# Optimum overlap of two polysilicon layers, with an error bar, from six resistance readings

## Question

Two doped polysilicon strips of width $W$ = 10 µm overlap over a length $d$, with a thin interfacial oxide between them. The current enters the upper strip at one end of the overlap and leaves through the lower strip at the other end. The voltage is taken between these two points, so the leads are not included. I have the following readings, made up for an exercise and rounded as data are:

| $d_i$ (µm) | 1 | 2 | 4 | 8 | 16 | 32 |
|---|---|---|---|---|---|---|
| $R_i$ (Ω) | 138.7 | 80.3 | 63.7 | 72.7 | 104.3 | 173.9 |

Each reading has an independent Gaussian error with a relative standard deviation $\sigma$ = 1 %, rounding included.

Why does the resistance rise again at long overlaps? I know neither the two sheet resistances nor the contact resistivity of the oxide. Can I get them from this table, and how well does it fix the best overlap? I was given the rule $d$ = 1.763 $L$, with $L$ the transfer length. Does it apply here?

## Answer

A longer overlap offers more oxide area to cross, but it also makes the current travel farther along the sheets. With sheet resistances $R_A$ and $R_B$ and contact resistivity $\rho_c$, the two effects balance at the length $d_*$ given by

$$\cosh\frac{d_*}{L}=1+\frac{R_A+R_B}{\sqrt{R_AR_B}},\qquad L=\sqrt{\frac{\rho_c}{R_A+R_B}}.$$

Your rule is the special case $R_A=R_B$. To decide whether it applies we need the whole curve $R(d)$, a fit of that curve to the readings, and the errors of the fit.

### 1. The model

The premises are these:

- Each layer is a uniform ohmic sheet whose potential does not vary through its thickness or across its width.
- The oxide passes a current density $v/\rho_c$, where $v=V_A-V_B$ is the local voltage across it and $\rho_c$ is a constant.
- All six structures share the same $R_A$, $R_B$, $\rho_c$ and $W$.

Every inferred value below is a parameter of this model for your made-up readings.

Let the current $I$ enter sheet A at $x=0$ and leave sheet B at $x=d$, so that $I_A(x)+I_B(x)=I$. Define the series and parallel combinations of the sheets and a reduced length,

$$S=R_A+R_B,\qquad P=\frac{R_AR_B}{S},\qquad u=\frac dL .$$

With primes for derivatives in $x$, Ohm's law and charge conservation give

$$V_A'=-\frac{R_AI_A}{W},\qquad V_B'=-\frac{R_BI_B}{W},\qquad I_B'=\frac{Wv}{\rho_c}.$$

The first two yield $v'=(SI_B-R_AI)/W$. Differentiating the third then gives

$$L^2I_B''=I_B-\frac{R_A}{S}I,\qquad L^2=\frac{\rho_c}{S}.$$

The solution with $I_B(0)=0$ and $I_B(d)=I$ is

$$\frac{I_B}{I}=\frac{R_A}{S}+\frac{R_B\sinh(x/L)-R_A\sinh[(d-x)/L]}{S\sinh u},$$

and the voltage across the oxide is

$$v=\frac{IL}{W}\,\frac{R_B\cosh(x/L)+R_A\cosh[(d-x)/L]}{\sinh u}.$$

For $d\gg L$ the current through the oxide crowds into two zones, one at each end, and decays inward over the length $L$. Between these zones the sheets conduct in parallel.

The measured voltage is

$$V_A(0)-V_B(d)=v(0)+\frac{R_B}{W}\int_0^d I_B\,dx ,$$

and the integral equals $(I/S)\,[R_Ad+(R_B-R_A)L\tanh(u/2)]$. Dividing by $I$ and using $1/\sinh u=\coth u-\tanh(u/2)$ gives

$$\boxed{\,WR=SL\coth u+PL\left(u-2\tanh\frac u2\right)}\tag{1}$$

The sheets enter (1) through $S$ and $P$, which do not change when A and B are exchanged. Your table can therefore give the two sheet resistances, but it cannot tell which belongs to the upper layer.

### 2. The minimum

Differentiate (1) and use $\tanh(u/2)=(\cosh u-1)/\sinh u$:

$$W\frac{\partial R}{\partial d}=P\tanh^2\frac u2-\frac{S}{\sinh^2u}=\frac{P(\cosh u-1)^2-S}{\sinh^2u}.\tag{2}$$

The numerator increases monotonically from $-S$ and changes sign once. There is thus a single minimum, at $d_*=u_*L$ with

$$\cosh u_*=1+k,\qquad k=\sqrt{\frac SP}=\frac{R_A+R_B}{\sqrt{R_AR_B}}.\tag{3}$$

Inserting (3) in (1) gives the least resistance,

$$WR_{\min}=PL\,[\,u_*+(k-1)\sinh u_*\,].\tag{4}$$

The inequality of the arithmetic and geometric means gives $k\ge2$, with equality for equal sheets. In that case $\cosh u_*=3$ and $u_*$ = 1.763, which is your rule. Unequal sheets have a larger $u_*$.

### 3. From the readings to the parameters

The two limits of (1) are

$$WR\simeq\frac{\rho_c}{d}\quad(d\ll L),\qquad WR\simeq Pd+b\quad(d\gg L),$$

with the intercept $b=L(S-2P)=\rho_c/L-2PL$. They supply starting values. The shortest overlap gives $\rho_c\approx Wd_1R_1$ = 1387 Ω µm². The straight line through the two longest gives $P\approx$ 43.5 Ω per square and $b\approx$ 347 Ω µm. The quadratic $2PL^2+bL-\rho_c=0$ has one positive root, here $L_0$ = 2.47 µm.

To use all six readings, note that (1) is linear in $S$ and $P$ at fixed $L$. With $u_i=d_i/L$ define

$$\alpha_i=\frac{L\coth u_i}{WR_i},\qquad \beta_i=\frac{L\,[u_i-2\tanh(u_i/2)]}{WR_i}.$$

Since the relative errors are equal, we minimise the sum of squared relative residuals,

$$Q=\sum_i(S\alpha_i+P\beta_i-1)^2 .$$

Setting its derivatives in $S$ and $P$ to zero gives two linear equations,

$$S\sum\alpha_i^2+P\sum\alpha_i\beta_i=\sum\alpha_i,\qquad S\sum\alpha_i\beta_i+P\sum\beta_i^2=\sum\beta_i .$$

At their solution $Q=6-S\sum\alpha_i-P\sum\beta_i$, which is a function of $L$ alone. Its minimum between $L_0/2$ and $3L_0/2$ lies at $L$ = 2.29 µm, where $S$ = 247 Ω and $P$ = 42.5 Ω per square.

The contact resistivity is $\rho_c=SL^2$. The two sheet resistances have sum $S$ and product $SP$, so the larger and the smaller are

$$R_\pm=\frac S2\left(1\pm\sqrt{1-\frac{4P}{S}}\right).$$

Equation (3) gives $k$ = 2.41 and $u_*$ = 1.90, hence $d_*$ = 4.35 µm.

The plot below compares the six readings with (1) and its two limits, all drawn for the fitted $S$, $P$ and $L$ and for $W$ = 10 µm. The resistance falls as $\rho_c/(Wd)$ at short overlaps, where the oxide limits the current, and rises as $(Pd+b)/W$ at long ones, where the sheets conduct in parallel. The shallow minimum of 63.3 Ω lies between these regimes, where both limits fall below the full curve.

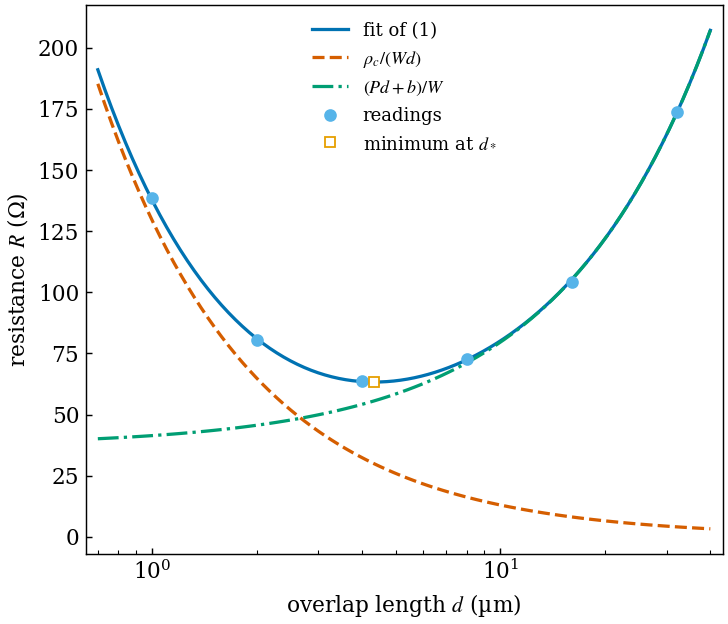

### 4. How the random errors carry through

Take $\theta=(\ln S,\ln P,\ln L)$ as the parameter vector, and define for any overlap

$$w=\frac{SL\coth u}{WR},\qquad g=\frac dR\,\frac{\partial R}{\partial d}.$$

Here $w$ is the share of the first term of (1), and $g$ is the logarithmic slope, which follows from (2). Linearity in $S$ and $P$ gives $\partial\ln R/\partial\ln S=w$ and $\partial\ln R/\partial\ln P=1-w$. At fixed $S$ and $P$, scaling $d$ and $L$ by a common factor scales $R$ by that factor, so $\partial\ln R/\partial\ln L=1-g$. The $6\times3$ Jacobian $J$ therefore has the rows

$$J_i=(w_i,\;1-w_i,\;1-g_i).$$

Let the readings carry relative errors $\varepsilon_i$. To first order in the errors and residuals, the fit shifts by the $\delta\theta$ that minimises $|J\,\delta\theta-\varepsilon|^2$:

$$\delta\theta=G\varepsilon,\qquad G=(J^TJ)^{-1}J^T .$$

Independent errors of variance $\sigma^2$ give the covariance matrix $C=\sigma^2GG^T=\sigma^2(J^TJ)^{-1}$. A derived quantity $X$ with $\delta\ln X=c^T\delta\theta$ then has the relative standard error

$$\frac{\sigma_X}{X}=\sqrt{c^TCc}.\tag{5}$$

It remains to find the vector $c$ for each quantity.

**Contact resistivity.** From $\rho_c=SL^2$ we have $c=(1,0,2)$.

**Sheet resistances.** Varying $R_++R_-=S$ and $R_+R_-=SP$ and solving gives

$$\delta\ln R_+=\frac{R_+\,\delta\ln S-R_-\,\delta\ln P}{R_+-R_-},\qquad \delta\ln R_-=\frac{R_+\,\delta\ln P-R_-\,\delta\ln S}{R_+-R_-}.$$

These coefficients diverge as the sheets become equal.

**Optimum overlap.** Varying (3) gives $\sinh u_*\,\delta u_*=\tfrac12k\,(\delta\ln S-\delta\ln P)$, so

$$c=(\eta,\,-\eta,\,1),\qquad \eta=\frac{k}{2u_*\sinh u_*}.$$

Here $\eta$ = 0.195. It stays finite for equal sheets, so locating the optimum does not require separating $R_+$ from $R_-$.

**Least resistance.** The slope vanishes at $d_*$, so a shift of $d_*$ does not contribute in first order, and $c=(w_*,\,1-w_*,\,1)$ with $w_*=w(d_*)$.

Equation (5) now gives:

| Quantity | Value | Relative standard error |
|---|---|---|
| $S$ | 247 Ω per square | 2.2 % |
| $P$ | 42.5 Ω per square | 1.7 % |
| $L$ | 2.29 µm | 1.4 % |
| $\rho_c$ | 1.30 × 10⁻⁵ Ω cm² | 0.94 % |
| $R_+$ | 192 Ω per square | 3.5 % |
| $R_-$ | 54.6 Ω per square | 3.0 % |
| $d_*$ | 4.35 µm | 0.87 % |
| $R_{\min}$ | 63.3 Ω | 0.68 % |

The contact resistivity is better determined than either $S$ or $L$. For $d\ll L$ the row $J_i$ tends to $(1,0,2)$, so short overlaps measure the product $SL^2$ directly. The errors of $S$ and $L$ have a correlation coefficient of −0.97 and partly cancel in that product. Correlations matter for $d_*$ too: dropping the off-diagonal elements of $C$ would give 1.5 % instead of 0.87 %.

To see which readings locate the optimum, write $\delta\ln d_*=\sum_iK_i\varepsilon_i$ with $K=(\eta,-\eta,1)\,G$:

| $d_i$ (µm) | Fitted $R$ (Ω) | $w_i$ | $g_i$ | $K_i$ |
|---|---|---|---|---|
| 1 | 137.9 | 1.000 | -0.882 | 0.60 |
| 2 | 81.0 | 0.994 | -0.607 | 0.29 |
| 4 | 63.5 | 0.948 | -0.069 | -0.24 |
| 8 | 72.4 | 0.783 | 0.406 | -0.45 |
| 16 | 105.2 | 0.538 | 0.644 | -0.23 |
| 32 | 173.2 | 0.327 | 0.786 | 0.03 |

The largest weights belong to the readings at 1 µm and 8 µm, on opposite sides of the minimum. Both count for more than the lowest reading does.

The part of the errors that the fit cannot absorb is $(\mathbb 1-JG)\,\varepsilon$, where $\mathbb 1-JG$ is an orthogonal projector of rank 3. Thus $\chi^2=Q/\sigma^2$ follows a chi-square distribution with three degrees of freedom, of mean 3 and standard deviation $\sqrt6$. The fit has $\chi^2$ = 2.4, within one standard deviation of that mean.

### 5. Errors shared by all readings

**A common scale error.** If all $R_i$, or the width $W$, are wrong by one factor, then $S$, $P$ and $\rho_c$ take on that factor, while $L$, $k$ and $d_*$ are unchanged. Accordingly $\sum_iK_i=0$.

**A common length offset.** If every true overlap is $d_i+\Delta$ while the fit uses $d_i$, the readings carry the first-order errors $\varepsilon_i=g_i\Delta/d_i$. The inferred optimum is then biased by

$$\delta\ln d_*=\Delta\sum_i\frac{K_ig_i}{d_i}.$$

For an assumed misalignment $\Delta$ = 40 nm this is −2.6 %, more than twice the random error in magnitude. The same errors change the inferred $\rho_c$ by −3.3 %. They raise the expected $\chi^2$ by $|(\mathbb 1-JG)\varepsilon|^2/\sigma^2$ = 1.3, which is less than its standard deviation. An offset of this size can therefore dominate the error of $d_*$ while the fit still passes the $\chi^2$ check.

### 6. Does the rule apply, and what does a miss cost?

Equal sheets require $S/P=4$. The fit gives $S/P$ = 5.81 ± 0.20, from (5) with $c=(1,-1,0)$, which is more than five standard errors above 4. Your sheets are unequal, and the rule's 4.04 µm falls short of the optimum.

The cost of missing the optimum is of second order. Differentiating (2) gives $W\,\partial^2R/\partial d^2=2Pk/(L\sinh u_*)$ at $d_*$. Together with (4),

$$\frac{R-R_{\min}}{R_{\min}}\simeq\kappa\left(\frac{d-d_*}{d_*}\right)^2,\qquad \kappa=\frac{k\,u_*^2}{\sinh u_*\,[\,u_*+(k-1)\sinh u_*\,]}.$$

With $\kappa$ = 0.41, a miss of one standard error costs 0.0031 % in resistance. Evaluating (1) at the length given by the equal-sheet rule shows a cost of 0.23 %.

The minimum refers to the resistance across the overlap, with leads of fixed length or none. Suppose instead that the outer terminals are fixed and the overlap grows by extending sheet B under the lead of sheet A. Each added unit of length then removes $R_A/W$ from the lead and, by (2), adds less than $P/W$ to the overlap. Since $P<R_A$, the total resistance falls monotonically in that arrangement.

For the arrangement you describe, with the lengths taken as stated, the best overlap is **$d_*$ = 4.35 ± 0.04 µm**, and the resistance there is **$R_{\min}$ = 63.3 ± 0.4 Ω**.